Polar tunnel junction: zero depletion and largest current

Statement

A p-GaN/InGaN/n-GaN junction has an interlayer of thickness t whose polarisation sheet charges ±s aid the junction field. Under the premises below, the depletion charge per area q on each doped side obeys

(s + q)t/ε + q²(1/N_A + 1/N_D)/(2eε) = V_bi,  (1)

and vanishes at

t₀ = εV_bi/s.  (2)

The tunnel current is largest at the smaller thickness

t_opt = t₀(1 − b y_opt²)/(1 + y_opt), where 2y_opt(1 + y_opt)² = S₀/K.  (3)

Here y = q/s and

b = s²(1/N_A + 1/N_D)/(2eεV_bi),
S₀ = πε√(2mE_i³)/(4ħes),
K = s²√(m/ε) [N_A^(−3/2) + N_D^(−3/2)]/(eħ).

Premises

The elementary charge is e, the permittivity ε is uniform, and N_A and N_D are the ionised acceptor and donor densities. The depletion approximation is used, with t ≤ t₀ and no mobile charge in the interlayer. The sheet −s lies at the p interface and +s at the n interface. The Fermi level lies at the majority band edge of each neutral side, so the built-in voltage is V_bi = E_g/e, with E_g the GaN gap. Band offsets ΔE_c and ΔE_v narrow the interlayer gap to E_i = E_g − ΔE_c − ΔE_v.

The small-bias current is taken as a thickness-independent factor times the WKB transmission T = exp(−S). The exponent S = 2∫κ dx covers the forbidden stretches at the Fermi energy, for zero bias and normal incidence. One mass m serves for electrons and holes. In GaN, κ = √(2mU)/ħ, with U the energy distance to the majority band edge. In the interlayer, κ = √[2mu(E_i − u)/E_i]/ħ, with u the energy above its valence edge. The band bendings are required to satisfy, at the optimum too,

U_p = q²/(2εN_A) ≤ ΔE_v and U_n = q²/(2εN_D) ≤ ΔE_c.  (4)

The numbers belong to a model of a GaN/InGaN/GaN junction on a blue LED. Compiled GaN values are E_g = 3.44 eV (Wing 2021) and ε/ε₀ = 10.4 along c (Ioffe Institute). Assumed are the same permittivity in the interlayer, s/e = 2.5 × 10¹³ cm⁻², E_i = 2.4 eV, ΔE_c = 0.7 eV, m = 0.2 free-electron masses, N_A = 5 × 10¹⁹ cm⁻³ and N_D = 10²⁰ cm⁻³. Hence ΔE_v = 0.34 eV.

Wrong attempt: zero depletion taken as the optimum

Line 1. The depletion layers contribute Ky² to S, which vanishes at t₀.

Line 2. The interlayer is crossed in the polarisation field s/ε and contributes S₀ at any thickness, so removing depletion costs nothing.

Line 3. Therefore S = S₀ + Ky², which is least at y = 0.

Wrong answer: the current peaks at t₀ = 7.91 nm, where T = 2.1 × 10⁻⁷.

Symptom

At t = 0.9 t₀, equation (1) gives y = 0.105. The attempt predicts that T falls to 0.84 of its value at t₀. Integrating κ along the band profile instead gives a rise by a factor of 3.6, so t₀ is not the maximum. The attempt's voltages also fail to add up: at this thickness st/ε and the two depletion drops fall short of V_bi by 0.33 V.

Faulty line

Line 2 is false. The missing voltage is qt/ε: the field of the depletion charges crosses the interlayer and adds to the polarisation field. Removing depletion weakens the interlayer field and lengthens the path through its gap.

Mended derivation

By Gauss's law, the field rises linearly from zero to q/ε across a depletion layer of doping N and width q/(eN), which drops the voltage q²/(2eεN). The interlayer field is F = (s + q)/ε. Setting the sum of the three drops equal to V_bi gives (1), and q = 0 gives (2). Dividing (1) by V_bi gives

t = t₀(1 − by²)/(1 + y),  (5)

so t falls as y grows.

At distance x from the neutral edge of a depletion layer, U = e²Nx²/(2ε) and κ = ex√(mN/ε)/ħ. The layer contributes q²√[m/(εN³)]/(eħ) to S, and the two sides sum to Ky².

Across the interlayer, u runs linearly from U_p − ΔE_v to E_i + ΔE_c − U_n. By (4) this spans the whole gap, 0 < u < E_i. With dx = du/(eF) and ∫√[u(E_i − u)] du = πE_i²/8, the contribution is π√(2mE_i³)/(4ħeF) = S₀/(1 + y). Thus

S = S₀/(1 + y) + Ky².  (6)

Near y = 0 the interlayer term falls linearly while the depletion term grows quadratically. Equations (5) and (6) give dS/dt = S₀/t₀ > 0 at t₀, so thinning raises the current.

Setting dS/dy = −S₀/(1 + y)² + 2yK to zero gives (3). Since y(1 + y)² rises monotonically from zero, there is one positive root. It is a minimum of S because d²S/dy² = 2[S₀/(1 + y)³ + K] > 0. Eliminating K with (3) gives

ln[T(t_opt)/T(t₀)] = S₀ y_opt(1 + 2y_opt)/[2(1 + y_opt)²].  (7)

Size of the error

The model has S₀ = 15.4, K = 16.2 and b = 0.474, so y_opt = 0.287 and t_opt = 5.90 nm. This lies within the range allowed by (4), from 4.32 nm to t₀.

How does the transmission change as the interlayer is thinned below t₀? The plot shows T against t/t₀ over the allowed range, with S₀, K and b held at these values and y taken from (5). The two curves meet at t₀, but on thinning the wrong attempt only falls, whereas (6) rises to a maximum at t = 0.75 t₀ before the growing depletion layers bring it down again.

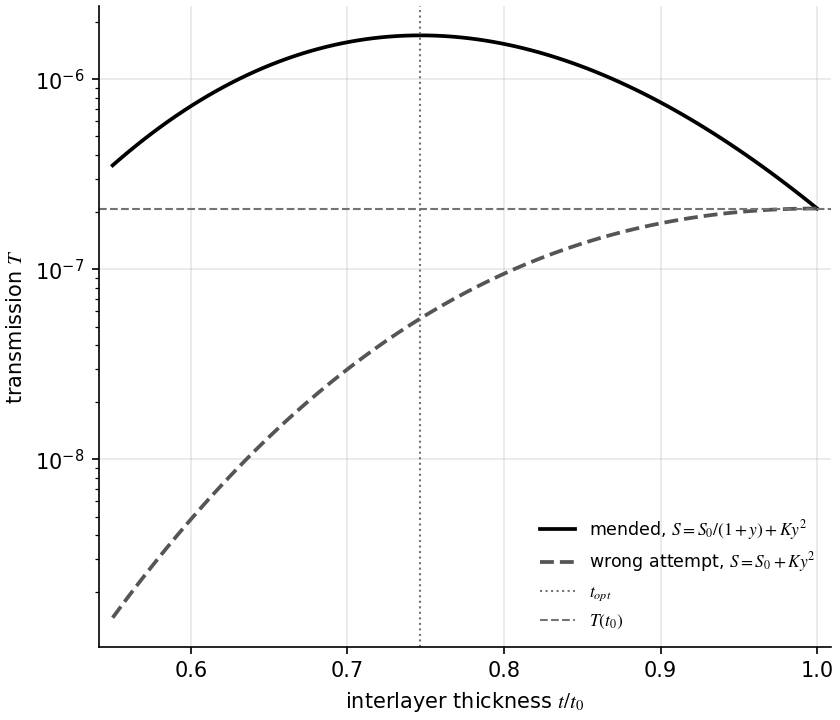

Thinning from t₀ to t_opt raises the interlayer field from 0.435 to 0.560 V/nm. The interlayer exponent drops by 3.43, while depletion layers of total width 2.15 nm add 1.33. The transmission rises from 2.1 × 10⁻⁷ to 1.7 × 10⁻⁶.

The zero-depletion choice makes the model's interlayer 34 % thicker than the optimum and, by (7), its tunnel current smaller by a factor of 8.2.